Dear colleague,

How does the boron that argon ions resputter from a trench floor onto the sidewall respond when you narrow the trench, deepen it, sharpen the angular distribution of the emission, or raise the ion flux? For each change I predict the sign by reasoning and then calculate the size.

\section*{The reference trench}

Take an infinitely long trench with vertical walls, width $w=200$~nm and depth $H=400$~nm. The ions arrive vertically with flux $\Gamma$, so they strike the floor uniformly and miss the walls. The floor emits a boron flux $G=Y\Gamma$, where the number $Y$ of boron atoms per ion is held constant. The atoms fly straight without collisions, stick where they first meet a wall, and do not return after leaving the trench. The shape of the trench stays fixed.

I count the direct flux $J$ from floor to wall, which leaves a dose $D=Jt$ in a time $t$. With assumed values $\Gamma=100$~nm$^{-2}$\,s$^{-1}$ and $Y=0.05$, the floor emits $G=5.0$~nm$^{-2}$\,s$^{-1}$. The exposure lasts $t=2$~s. All numbers below belong to this model.

A cosine source emits $(G/\pi)\cos\theta$ atoms per unit area, time and solid angle, with $\theta$ measured from the floor normal. Consider a wall point at height $h$ above the floor, and a floor element at distance $x$ from that wall and $y$ along the trench. Their separation is $r=\sqrt{x^2+y^2+h^2}$. Then $\cos\theta=h/r$, and the cosine of incidence on the wall is $x/r$, so
\begin{equation}
J=\frac{G}{\pi}\int_0^w\!dx\int_{-\infty}^{\infty}\!dy\,\frac{hx}{r^4}
=\frac{G}{2}\int_0^w\frac{hx\,dx}{(x^2+h^2)^{3/2}} .
\end{equation}
The remaining integral gives
\begin{equation}\label{eq:flux}
J=\frac{G}{2}(1-s),\qquad s=\frac{h}{\sqrt{h^2+w^2}} .
\end{equation}
At the lower corner, $h\to0$, the floor fills half of the wall's view and $J\to G/2$. For $h/w\to\infty$ the flux approaches $Gw^2/(4h^2)$.

The table gives the reference profile and the factors by which the first and third changes multiply it.

\begin{center}
\begin{tabular}{ccccc}
\hline
$h$ (nm) & $J/G$ & $D$ (nm$^{-2}$) & width halved & emission sharpened\\
\hline
20 & 0.450 & 4.50 & 0.893 & 0.700\\
100 & 0.276 & 2.76 & 0.530 & 0.921\\
200 & 0.146 & 1.46 & 0.360 & 1.09\\
400 & 0.0528 & 0.528 & 0.283 & 1.21\\
\hline
\end{tabular}
\end{center}

\section*{Halve the width}

At fixed $G$, narrowing removes the floor strips farthest from the wall and leaves the other contributions unchanged, so the flux must fall. The foot of the wall sees those strips at a grazing angle and should lose least. Far up the wall, both the emitting area and the cosine of incidence scale with $w$, so the factor should approach $1/4$.

Differentiating Eq.~\eqref{eq:flux} gives
\begin{equation}
\frac{\partial\ln J}{\partial\ln w}=s(1+s).
\end{equation}
This sensitivity rises from zero to two with height, so halving $w$ multiplies $J$ by a factor between 1 and $1/4$. Going to $w=100$~nm costs 11\% of the dose at $h=20$~nm and 72\% at the rim.

\section*{Double the depth}

The added wall neither emits nor blocks a path to the wall below it. The flux at a given height above the floor therefore stays the same. The new wall catches atoms that previously escaped, so the captured fraction must rise, while the rim, now farther from the floor, must receive less.

With the aspect ratio $A=H/w$, the two walls capture the fraction
\begin{equation}
f=\frac{2}{Gw}\int_0^H J\,dh=1+A-\sqrt{1+A^2}.
\end{equation}
Deepening to 800~nm raises $f$ from 0.764 to 0.877. The mean wall flux, $\frac{1}{2}Gf/A$, nevertheless falls by 43\%. The rim flux is multiplied by 0.283, the same factor as for halving the width, because Eq.~\eqref{eq:flux} depends on the lengths through $h/w$.

\section*{Sharpen the emission}

Replace the cosine law by an assumed distribution $(3G/2\pi)\cos^2\theta$, which has the same total flux $G$. Atoms move from shallow paths to steep ones, which meet the wall higher up, so the foot of the wall should lose. An infinitely deep trench captures the whole emission under either law, so that loss must reappear as a gain at greater height.

The integral of $r^{-5}$ over $y$ is $4/[3(x^2+h^2)^2]$, and the new flux is
\begin{equation}
J_2=\frac{3G}{2\pi}\int_0^w\!dx\int_{-\infty}^{\infty}\!dy\,\frac{h^2x}{r^5}
=\frac{G}{\pi}(1-s^2).
\end{equation}
The ratio $J_2/J=2(1+s)/\pi$ rises from $2/\pi$ at the corner towards $4/\pi$. The response changes sign at $s=\pi/2-1$, that is, at
\begin{equation}
h_*=\frac{\pi-2}{\sqrt{\pi(4-\pi)}}\,w ,
\end{equation}
which is 139~nm in the reference trench. The dose falls by 30\% at $h=20$~nm and rises by 21\% at the rim.

\section*{Raise the ion flux}

At fixed $Y$, more ions release more atoms along the same paths, so the dose should rise by one common factor at all heights. Indeed, Eq.~\eqref{eq:flux} gives $D=Y\Gamma t(1-s)/2$. Raising $\Gamma$ by 25\% takes the dose at $h=200$~nm from 1.46 to 1.83~nm$^{-2}$. Shortening the exposure to 1.6~s restores the whole profile.

\section*{Telling the changes apart}

Divide the dose at $h=400$~nm by that at $h=20$~nm, so that $Y\Gamma t$ cancels. This ratio is 0.117 in the reference trench and keeps that value when you raise the ion flux or deepen the trench. It falls to 0.0371 when you halve the width, and it rises to 0.202 when you sharpen the emission.

Only the curve for sharpened emission crosses unity, at $h_*=139$~nm, when the dose after each change is divided by the reference dose ($w=200$~nm, same $Y$ and $t$) and plotted up to the original rim. The curve for the halved width falls from 1 at the corner to 0.283 at $h=400$~nm. The other two changes leave the shape of the profile alone and give flat lines, at 1 for the doubled depth and at 1.25 for the 25\% higher ion flux.

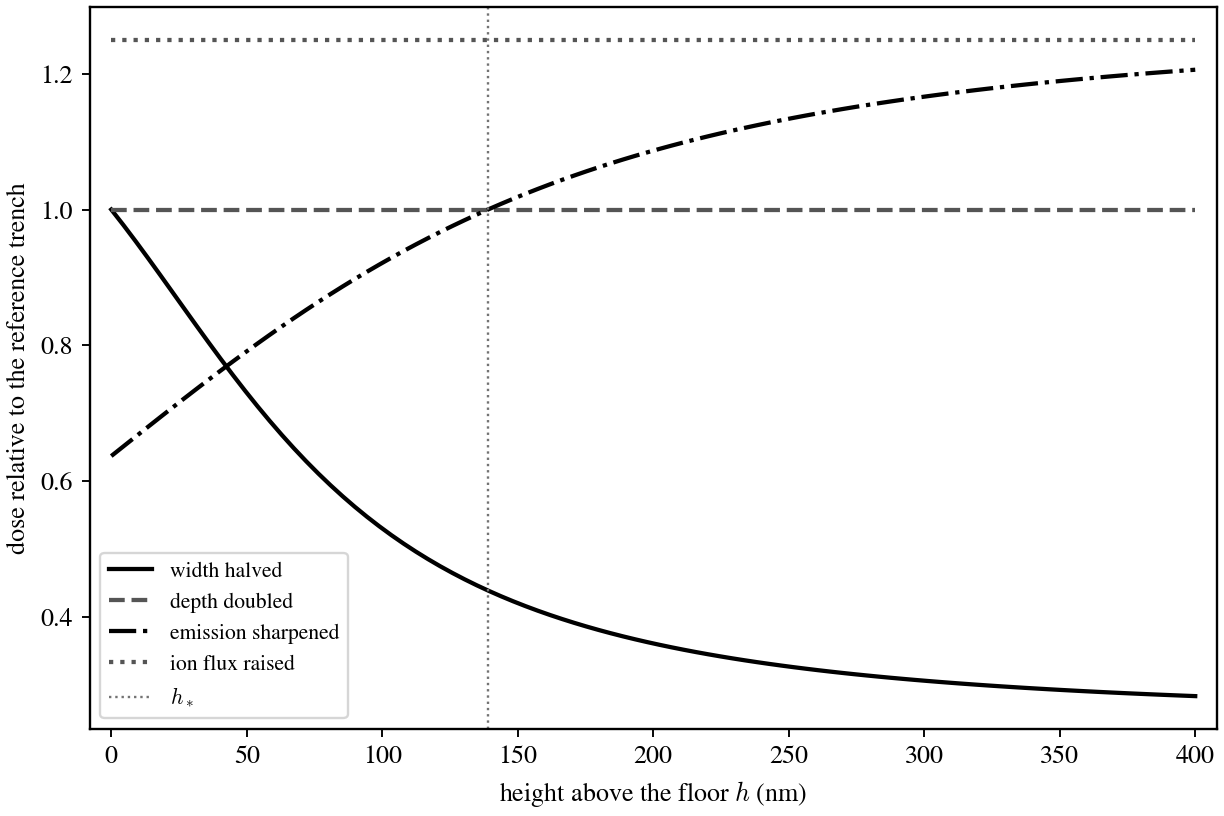

With best regards